# Why does a chirped-pulse signal scale as $\sqrt{t_p/B}$, and how does that fit with the Landau–Zener formula?

## Question

I want to calculate line intensities for methanol at room temperature in a chirped-pulse Fourier-transform microwave (FTMW) experiment that covers 260 to 290 GHz in segments. I have two formulas that I cannot reconcile.

The first says that the free induction decay after a pulse of duration $t_p$ and bandwidth $B$ has an amplitude proportional to $\omega\mu^2E_0\,\Delta N_0\sqrt{t_p/B}$, which keeps growing with the field $E_0$. The second is the Landau–Zener formula, by which a strong sweep inverts the two levels. But an inverted system has no oscillating dipole, so it should not emit at all.

How do both follow from one Hamiltonian, with the factors of 2 and $\pi$ in place? With what phase does each line come out? And what do I gain by cutting the band into segments?

## Answer

The Landau–Zener formula gives the transferred population $P$, whereas the emitted field is proportional to the coherence $2\sqrt{P(1-P)}$. Your first formula is the small-$P$ limit of that coherence. The derivation below goes from the Hamiltonian to $P$, from there to the emitted field, and then to numbers.

### 1. Premises and conventions

**The pulse.** A plane wave travels along $y$ and is polarized along $z$. Throughout, $t$ is the retarded time, that is, laboratory time minus $y/c$. The field is

$$E(t)=E_0\cos\varphi(t),\qquad \varphi(t)=\omega_s t+\tfrac12at^2,\qquad 0\le t\le t_p, \tag{1}$$

and zero outside this interval. The instantaneous angular frequency $\dot\varphi=\omega_s+at$ rises at the rate

$$a=\frac{2\pi B}{t_p}>0 .$$

The bandwidth $B$ is in hertz, while $\omega$ denotes an angular frequency and $\nu=\omega/2\pi$.

**The molecule.** A line of angular frequency $\omega_0$ lies inside the sweep, and no other transition driven by the pulse shares a level with it. A field along $z$ conserves the projection quantum number $M$, so the line splits into independent pairs of a lower state $|g\rangle$ and an upper state $|e\rangle$, one pair for each $M$. The states have no diagonal dipole moments. Their phases are chosen so that $\mu=\langle e|\hat\mu_z|g\rangle$ is real and positive.

**The coupling.** The interaction is of electric-dipole form, with the Rabi frequency defined as

$$\Omega=\frac{\mu E_0}{\hbar}.$$

We take $\Omega\ll\omega_0$ and $2\pi B\ll\omega_0$ and make the rotating-wave approximation.

**The gas.** It is ideal, uniform, and in thermal equilibrium at temperature $T$ before each pulse. There are no collisions or other relaxation during the pulse and the recording. The molecules are at rest until section 7 gives them their thermal velocities.

**The sample.** It is a slab of length $L$ and is optically thin: every molecule is driven by the field (1), and the action of the emitted field on the molecules is left out.

### 2. Equations of motion

For one pair the Hamiltonian is

$$H=\hbar\omega_0|e\rangle\langle e|-\hbar\Omega\cos\varphi(t)\,\big(|e\rangle\langle g|+|g\rangle\langle e|\big).$$

Write the state as $c_g|g\rangle+c_e\,e^{-i\omega_0t}|e\rangle$. The Schrödinger equation becomes

$$\dot c_g=i\Omega\cos\varphi\;e^{-i\omega_0t}c_e,\qquad \dot c_e=i\Omega\cos\varphi\;e^{i\omega_0t}c_g .$$

Split the cosine into two exponentials. The rotating-wave approximation drops the terms with phase $\pm(\varphi+\omega_0t)$, which oscillate near $2\omega_0$, and leaves

$$\dot c_g=\frac{i\Omega}{2}e^{i(\varphi-\omega_0t)}c_e,\qquad \dot c_e=\frac{i\Omega}{2}e^{-i(\varphi-\omega_0t)}c_g. \tag{2}$$

Let $\delta=\omega_0-\omega_s$ be the distance of the line from the start of the sweep. The sweep passes through resonance at $t_0=\delta/a$. Completing the square gives

$$\varphi-\omega_0t=\tfrac12a(t-t_0)^2-\theta,\qquad \theta=\frac{\delta^2}{2a}. \tag{3}$$

The constant $\theta$ can be absorbed into the upper amplitude. Define

$$x=\sqrt a\,(t-t_0),\qquad \lambda=\frac{\Omega^2}{4a},\qquad u=c_g,\qquad v=c_e\,e^{-i\theta}.$$

With a prime for $d/dx$, equations (2) turn into

$$u'=i\sqrt\lambda\;e^{ix^2/2}\,v,\qquad v'=i\sqrt\lambda\;e^{-ix^2/2}\,u. \tag{4}$$

The pulse runs from $x_i=-\delta/\sqrt a$ to $x_f=(2\pi B-\delta)/\sqrt a$. We start with $u=1$ and $v=0$; section 6 extends the result to a thermal mixture.

Three quantities describe the state after the pulse. The transferred population is $P=|c_e|^2$. The tip angle $\vartheta$ is defined by $P=\sin^2(\vartheta/2)$. The coherence is $\mathcal C=2|c_g^*c_e|$. The evolution is unitary, so $|c_g|^2=1-P$ and

$$\mathcal C=2\sqrt{P(1-P)}=\sin\vartheta. \tag{5}$$

### 3. The weak pulse

To first order in $\sqrt\lambda$ we may put $u=1$ in the second of equations (4). Then $v$ is a Fresnel integral, which can be written with the error function:

$$v(x_f)=i\sqrt\lambda\int_{x_i}^{x_f}e^{-ix^2/2}\,dx=i\sqrt{2\pi\lambda}\;e^{-i\pi/4}F,$$

$$F=\frac12\left[\operatorname{erf}\frac{b\,x_f}{\sqrt2}-\operatorname{erf}\frac{b\,x_i}{\sqrt2}\right],\qquad b=e^{i\pi/4}.$$

Over the whole real axis the integral equals $\sqrt{2\pi}\,e^{-i\pi/4}$, which corresponds to $F=1$. Since $\sqrt{2\pi\lambda}=\tfrac12\Omega\sqrt{2\pi/a}$, restoring the phase $\theta$ gives

$$c_e=\frac\beta2\,F\,e^{i(\theta+\pi/4)},\qquad \beta=\Omega\sqrt{\frac{2\pi}{a}}=\Omega\sqrt{\frac{t_p}{B}}. \tag{6}$$

The factor $F$ contains the effect of the two ends of the sweep, and its distance from 1 can be bounded. Each missing tail is an integral of $e^{-ix^2/2}$ from some $X>0$ to infinity. The integrand decays in the fourth quadrant, so the path can be turned to $x=X-ir$ with $r\ge0$. On this path its modulus is $e^{-Xr}$, and the tail is therefore at most $1/X$ in modulus. Adding the two tails,

$$|F-1|\le\frac{1}{\sqrt{2\pi}}\left(\frac1{|x_i|}+\frac1{x_f}\right). \tag{7}$$

For a line many times $\sqrt a$ away from both ends of the sweep, $F\to1$. Then $|c_e|=\beta/2$, so **the weak-pulse tip angle is $\beta=\Omega\sqrt{2\pi/a}$.** By equations (2), a resonant pulse of fixed frequency gives the same tip angle if it lasts $\sqrt{2\pi/a}=\sqrt{t_p/B}$. This is the effective time for which the sweep drives the line, and it is the origin of the square root in your first formula.

### 4. A pulse of any strength

Now keep $\lambda$ arbitrary and take the Landau–Zener limit, $x_i\to-\infty$ and $x_f\to+\infty$ at fixed $\lambda$.

**An integral solution.** Consider

$$G(x)=\int_0^\infty K\,ds,\qquad K=s^{i\lambda}\,e^{-s^2/2+bxs}.$$

The Gaussian makes the integral converge for every $x$. Using $b^2=i$ and differentiating, one finds

$$\partial_x^2K-ix\,\partial_xK+(\lambda-i)K=-i\,\partial_s(sK).$$

The product $sK$ vanishes at $s=0$ and at infinity, so integration over $s$ gives

$$G''-ixG'+(\lambda-i)G=0 .$$

For any constant $A$, set

$$u=\frac A\lambda\,(ixG-G'),\qquad v=\frac{A}{i\sqrt\lambda}\,e^{-ix^2/2}\,G. \tag{8}$$

The differential equation for $G$ gives $u'=AG$, which is the first of equations (4). Differentiating $v$ gives the second. It remains to evaluate $G$ and

$$ixG-G'=\int_0^\infty(ix-bs)\,K\,ds$$

long before and long after the resonance.

**Before the resonance.** For $x\to-\infty$ substitute $s=r/|x|$. The Gaussian factor tends to 1, and what remains is Euler's integral for the gamma function:

$$G\simeq|x|^{-1-i\lambda}\int_0^\infty r^{i\lambda}e^{-br}dr=\Gamma(1+i\lambda)\,b^{-1}e^{\pi\lambda/4}\,|x|^{-1-i\lambda}.$$

Here $b^{-i\lambda}=e^{\pi\lambda/4}$ has been used. The same substitution shows that $G'$ is of order $x^{-2}$. Thus $v\to0$, as the initial condition requires, and $u$ is determined by the term $ixG$. The choice

$$A=\frac{i\,b\,\lambda\,e^{-\pi\lambda/4}}{\Gamma(1+i\lambda)}$$

gives $u\simeq|x|^{-i\lambda}$, which has modulus 1. Its phase at the start of the pulse is an overall phase of the state and cancels in $u^*v$.

**After the resonance.** For $x\to+\infty$ the exponent of $K$ has a saddle at $s=bx$. The integrand is analytic in the first quadrant and decays as $\operatorname{Re}s\to\infty$. By Cauchy's theorem the path can be replaced by two legs: up the imaginary axis from $0$ to $ix/\sqrt2$, and from there horizontally through the saddle to infinity.

On the horizontal leg put $s=bx+r$, with $r$ running from $-x/\sqrt2$ to $\infty$. Then

$$K=(bx+r)^{i\lambda}\,e^{ix^2/2}\,e^{-r^2/2},\qquad ix-bs=-br .$$

The Gaussian confines $r$ to values of order 1, where $(bx+r)^{i\lambda}\simeq e^{-\pi\lambda/4}x^{i\lambda}$. This leg contributes

$$\sqrt{2\pi}\;e^{-\pi\lambda/4}\,x^{i\lambda}\,e^{ix^2/2}$$

to $G$. Its contribution to $ixG-G'$ vanishes in the limit, because $r\,e^{-r^2/2}$ is odd.

On the vertical leg put $s=ir/x$, with $r$ running from $0$ to $x^2/\sqrt2$. The exponent becomes $r^2/2x^2-b^*r$. Its real part is at most $-r/(2\sqrt2)$ on the whole leg, so the limit can be taken under the integral. Since $ds=i\,dr/x$, the contribution to $G$ is of order $1/x$ and vanishes. In $ixG-G'$ the factor $ix$ cancels this $1/x$ and leaves

$$-e^{-\pi\lambda/2}x^{-i\lambda}\int_0^\infty r^{i\lambda}e^{-b^*r}dr=-b\,\Gamma(1+i\lambda)\,e^{-3\pi\lambda/4}\,x^{-i\lambda}.$$

Inserting both results and the value of $A$ into (8), we obtain

$$u\simeq e^{-\pi\lambda}\,x^{-i\lambda},\qquad v\simeq\frac{\sqrt{2\pi\lambda}\;e^{-\pi\lambda/2}}{\Gamma(1+i\lambda)}\;e^{i\pi/4}\,x^{i\lambda}. \tag{9}$$

The reflection formula of the gamma function gives $|\Gamma(1+i\lambda)|^2=\pi\lambda/\sinh\pi\lambda$. Hence $|v|^2=2e^{-\pi\lambda}\sinh\pi\lambda=1-e^{-2\pi\lambda}$, and with $|u|^2=e^{-2\pi\lambda}$ the two populations add to 1. Finally $2\pi\lambda=\pi\Omega^2/2a=\beta^2/4$, so

$$\boxed{P=1-\exp\left(-\frac{\pi\Omega^2}{2a}\right)=1-e^{-\beta^2/4}} \tag{10}$$

This is the Landau–Zener formula in the conventions of section 1.

### 5. Size and phase of the coherence

The amplitudes (9) give $c_g^*c_e=e^{i\theta}u^*v=\tfrac12\mathcal C\,e^{i\Phi}$ at the end of the pulse, with

$$\mathcal C=2\sqrt{e^{-\beta^2/4}\left(1-e^{-\beta^2/4}\right)}, \tag{11}$$

$$\Phi=\frac{(\omega_0-\omega_s)^2}{2a}+\frac\pi4+\chi,\qquad \chi=2\lambda\ln x_f-\arg\Gamma(1+i\lambda). \tag{12}$$

Equation (11), which holds for the infinite sweep of section 4, has three regimes.

- **Weak pulse, or fast passage.** Expanding the exponentials gives $\mathcal C=\beta\,(1-\tfrac3{16}\beta^2+\dots)$. The leading term agrees with (6). The coherence is linear in the field, while the transferred population $P\simeq\beta^2/4$ is quadratic in it.
- **Largest coherence.** By (5), $\mathcal C$ reaches its maximum of 1 at $P=\tfrac12$. This requires $\pi\Omega^2/2a=\ln2$, that is, $\beta=2\sqrt{\ln2}$, which is 1.665.
- **Strong pulse, or adiabatic passage.** With the limit $x_i\to-\infty$, $x_f\to+\infty$ taken first, $\beta\gg1$ inverts the population, $P\to1$, and the coherence left by this infinite sweep falls as $2e^{-\beta^2/8}$.

Your two formulas thus describe the two sides of one maximum.

Where does the first formula give way to the second? The plot shows the coherence (11), its weak-pulse limit $\mathcal C=\beta$ and the population (10) against $\beta$ for the infinite sweep, on logarithmic axes. The coherence follows the straight line while $P$ is small, peaks at $\beta$ = 1.665, where $P=\tfrac12$, and then collapses as the population approaches full inversion.

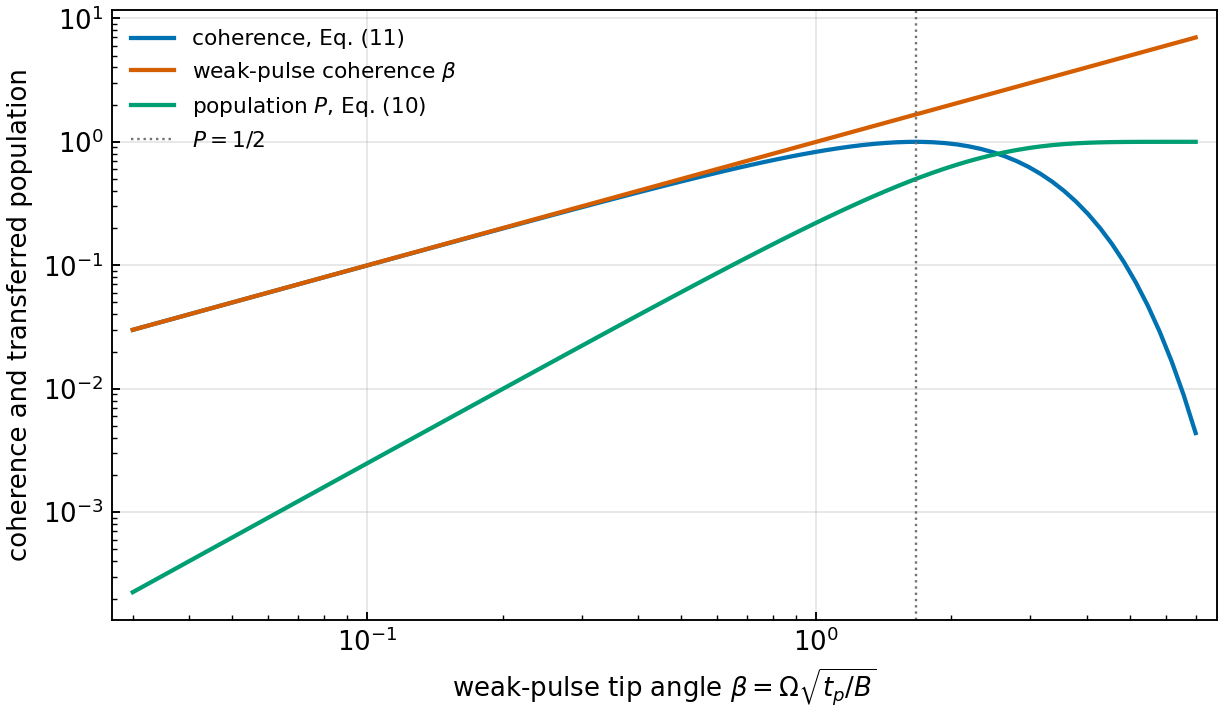

At fixed $x_f$ the term $\chi$ goes to zero with $\lambda$, and (12) reduces to the phase in (6). In ordinary frequencies the weak-pulse phase is

$$\Phi=\frac{\pi t_p}{B}\,(\nu_0-\nu_s)^2+\frac\pi4. \tag{13}$$

It is **quadratic in the line frequency** and independent of $\mu$ and $E_0$. Its slope is $d\Phi/d\omega_0=t_0$, the time at which the sweep reaches the line. Equation (3) explains this: since $\varphi(t_0)=\omega_0t_0-\theta$, the phase of the dipole can be written

$$\omega_0t-\Phi=\omega_0(t-t_0)+\varphi(t_0)-\frac\pi4 .$$

The molecule takes over the phase that the field has at $t_0$, less $\pi/4$, and then oscillates at its own frequency.

### 6. From the coherence to the emitted field

**Thermal populations.** Before the pulse the density matrix of a pair is diagonal, with occupation probabilities $p_g$ and $p_e$. It can be written as

$$\rho=p_e\,\mathbb 1+(p_g-p_e)\,|g\rangle\langle g| .$$

The unit matrix is unchanged by unitary evolution and carries no dipole moment. The second term evolves as the pure state treated above. All dipole moments are therefore weighted with $p_g-p_e$. For a number density $N$, the Boltzmann distribution gives the population difference per unit volume of one pair as

$$\Delta N_0=\frac NQ\,e^{-U_g/k_BT}\left(1-e^{-\hbar\omega_0/k_BT}\right). \tag{14}$$

Here $U_g$ is the energy of the lower level above the ground state, and the partition function $Q$ counts every internal state of the molecule once.

**Polarization.** The dipole moment of the pure state is $2\mu\operatorname{Re}(c_g^*c_e\,e^{-i\omega_0t})$. After the pulse $c_g$ and $c_e$ are constant, so the polarization is

$$\mathcal P(t)=\mu\,\Delta N_0\,\mathcal C\cos(\omega_0t-\Phi).$$

**Radiation.** A slice of thickness $dy$ is a current sheet with surface current $\dot{\mathcal P}\,dy$. By Maxwell's boundary conditions it sends to each side a plane wave with field $-\dot{\mathcal P}\,dy/(2\varepsilon_0c)$. Every slice is driven by the same function of retarded time, so the forward waves of all slices arrive in phase. Their sum is

$$E_{\rm sig}(t)=-\frac{L}{2\varepsilon_0c}\,\dot{\mathcal P}=E_s\sin(\omega_0t-\Phi),$$

$$\boxed{E_s=\frac{\omega_0L}{2\varepsilon_0c}\,\mu\,\Delta N_0\;2\sqrt{P(1-P)}} \tag{15}$$

Energy conservation confirms the sign and the prefactor. During the pulse the amplitudes vary slowly compared with $\omega_0$, so that

$$E_{\rm sig}=\frac{\omega_0L\mu\,\Delta N_0}{\varepsilon_0c}\operatorname{Re}\left(i\,c_g^*c_e\,e^{-i\omega_0t}\right).$$

Interference with the driving field changes the transmitted intensity by $2\varepsilon_0c\,E\,E_{\rm sig}$. Averaging over a cycle and using the first of equations (2), this change is

$$\hbar\omega_0L\,\Delta N_0\,\Omega\operatorname{Re}\left(i\,c_g^*c_e\,e^{i(\varphi-\omega_0t)}\right)=-\hbar\omega_0L\,\Delta N_0\,\frac{d|c_e|^2}{dt}.$$

The beam loses one quantum $\hbar\omega_0$ for each net excitation.

**The weak-pulse signal.** Put $\mathcal C=\beta=(\mu E_0/\hbar)\sqrt{t_p/B}$ into (15). All $M$ pairs of the line have the same $\Delta N_0$ and, by (13), the same phase. Their fields add, and $\mu^2$ is replaced by $S=\sum_M\mu_M^2$:

$$\boxed{E_s=\frac{L}{2\varepsilon_0c\hbar}\;\omega_0\,S\,E_0\,\Delta N_0\,\sqrt{\frac{t_p}{B}}} \tag{16}$$

This is your first formula. One factor of $\mu$ comes from the excitation and one from the emission. The factor $\omega_0$ comes from the time derivative of the polarization. Equation (16) holds under the premises of section 1, with $\beta\ll1$ and $|\chi|\ll1$ for every pair and with $|x_i|,x_f\gg1$. Closer to the ends of the sweep, the complex amplitude $E_se^{i\Phi}$ is multiplied by the factor $F$ of (6).

The pulse carries an energy per unit area $W=\tfrac12\varepsilon_0cE_0^2t_p$, so $E_0\sqrt{t_p/B}=\sqrt{2W/(\varepsilon_0cB)}$. The weak-pulse signal therefore depends on the pulse through its energy per unit area and unit bandwidth.

### 7. Doppler decay

For a molecule moving with velocity $V$ along the beam, the retarded time advances at the rate $1-V/c$. To first order in $V/c$ it responds as a molecule at rest whose resonance is shifted by $\xi=\omega_0V/c$. We keep this shift in the phase and drop relative corrections of order $V/c$ in the amplitude. By the Maxwell distribution, $\xi$ is Gaussian with zero mean and standard deviation

$$\sigma=\frac{\omega_0}{c}\sqrt{\frac{k_BT}{m}},$$

where $m$ is the molecular mass.

Take a weak pulse with $F=1$ and replace $\omega_0$ by $\omega_0+\xi$ in $e^{-i(\omega_0t-\Phi)}$. This produces the extra factor $\exp[-i\xi(t-t_0)+i\xi^2/2a]$. Its Gaussian average is

$$D(t)=\frac{1}{\sqrt{1-i\sigma^2/a}}\exp\left[-\frac{\sigma^2(t-t_0)^2}{2\,(1-i\sigma^2/a)}\right].$$

For $\sigma^2\ll a$ the signal after the pulse is thus multiplied by

$$D(t)=e^{-\sigma^2(t-t_0)^2/2}. \tag{17}$$

The decay is counted from the moment of passage $t_0$. A line early in the sweep has already lost more of its amplitude at $t_p$ than a line of the same width late in the sweep.

The decay also gives a measure of the thin-sample premise. The emitted field, with its envelope extended back to $t_0$, has the pulse area $(\mu/\hbar)\int_{t_0}^\infty E_sD\,dt=(\mu E_s/\hbar\sigma)\sqrt{\pi/2}$. Its ratio to the tip angle $\beta$ produced by the chirp is

$$\eta=\frac{E_s\sqrt a}{2\sigma E_0},$$

and the premise requires $\eta\ll1$.

### 8. What segmenting does

Divide a band $B_{\rm tot}$ into $n$ segments of width $B=B_{\rm tot}/n$, each swept in the same time $t_p$ at the same field $E_0$. In the formulas above, $\omega_s$ and the origin of $t$ then belong to the segment that contains the line.

Compared with a single sweep over the whole band, $a$ is smaller by the factor $n$. Consider a line with $|x_i|,x_f\gg1$ both in its segment and in the single sweep, so that $F\to1$ in both. Its weak-pulse tip angle $\beta$ and its weak-pulse signal (16) in one shot are larger by $\sqrt n$, and the Landau–Zener formula (10) gives $P=\tfrac12$ at $1/n$ of the power.

Now suppose that a fixed total number of equally long shots is available, that $\sigma t_p\ll1$, and that each shot has independent additive noise of the same spectral density. Each segment receives $1/n$ of the shots, so the noise in its average is larger by $\sqrt n$. The two factors cancel. In the weak limit, and for a line many times $\sqrt a$ from the ends of both sweeps, segmenting therefore gives the same signal-to-noise ratio in the same total time, while each recording has to cover $1/n$ of the bandwidth.

### 9. Numerical illustration

**The model.** The molecule has the mass of methanol, 32 amu, and the gas is at 295 K. Its other parameters are assumed, so the results are those of the model and are not measured properties of methanol.

The assumed line is $J+1\leftarrow J$ with $J$ = 5, at 275.4 GHz, with an assumed lower-level energy of 3 meV, an assumed partition function of 10000 and an assumed permanent dipole moment $\mu_a$ of 1 D. The rotational states are taken to be spherical harmonics $Y_{JM}$, with the dipole along the molecular axis. The recurrence relation of the spherical harmonics gives, for the lower-level quantum number $J$,

$$\mu_M^2=\mu_a^2\,\frac{(J+1)^2-M^2}{(2J+1)(2J+3)},\qquad S=\frac{J+1}{3}\,\mu_a^2=2\mu_a^2 .$$

We also assume a pressure of 0.1 Pa, a path length of 0.5 m, and a beam power of 30 mW spread uniformly over 5 cm². Equating the intensity to $\tfrac12\varepsilon_0cE_0^2$ gives a field $E_0$ of 213 V/m.

**The sweep.** The band from 260 to 290 GHz is cut into 30 segments of 1 GHz, each swept in 200 ns. The rate $a$ is 3.14 × 10¹⁶ s⁻², and the effective driving time $\sqrt{t_p/B}$ is 14.1 ns. The line lies in the segment that starts at 275 GHz and is reached after 80 ns.

The ends of the sweep have $|x_i|$ = 14.2 and $x_f$ = 21.3. The bound (7) limits $|F-1|$ to 0.047, and the error functions give $|F|$ = 0.967. The values below are for $F=1$.

**The excitation.** The most strongly coupled pair is $M=0$, with a transition moment of 0.502 D and a Rabi frequency of 3.37 × 10⁶ s⁻¹. The ratios $\Omega/\omega_0$ = 2.0 × 10⁻⁶ and $B/\nu_0$ = 0.0036 are both small, as section 1 requires.

The table lists the Landau–Zener limits (10) and (11) for this pair. The first row is the beam specified above, the third is the power that gives $P=\tfrac12$, and the other two are further assumed powers.

| Power (W) | $E_0$ (V/m) | $\beta$ | $P$ | $\mathcal C$ |
|---|---|---|---|---|
| 0.0300 | 213 | 0.0477 | 5.69 × 10⁻⁴ | 0.0477 |
| 3 | 2130 | 0.477 | 0.0553 | 0.457 |
| 36.5 | 7420 | 1.67 | 1/2 | 1 |
| 100 | 1.23 × 10⁴ | 2.76 | 0.850 | 0.714 |

The last row transfers more population than the third and leaves less coherence. In the first row, $\mathcal C$ falls short of $\beta$ by the fraction 4.3 × 10⁻⁴, and the extra phase $\chi$ is 6.1 × 10⁻⁴ rad. The pulse of 30 mW is therefore in the weak limit for every $M$.

**The signal.** The number density is 2.46 × 10¹⁹ m⁻³, and (14) gives a population difference of 9.56 × 10¹³ m⁻³ for each pair. Equation (16) then gives an emitted amplitude of

**$E_s$ = 9.89 mV/m,**

which corresponds to 6.49 × 10⁻¹¹ W over the beam area. The phase (13) is 101.3 rad and changes by 0.503 rad per megahertz of line frequency.

The Doppler parameter $\sigma$ is 1.60 × 10⁶ s⁻¹, so $\sigma^2/a$ = 8.1 × 10⁻⁵ and (17) applies. The envelope has fallen to 0.982 of $E_s$ at the end of the pulse and reaches $1/e$ at 885 ns after the passage. The back-action ratio $\eta$ is 0.0026, consistent with a thin sample.

For a single sweep over the whole band in the same 200 ns, (16) gives 1.80 mV/m. Cutting the band into 30 segments raises the single-shot amplitude of this line by a factor of 5.48.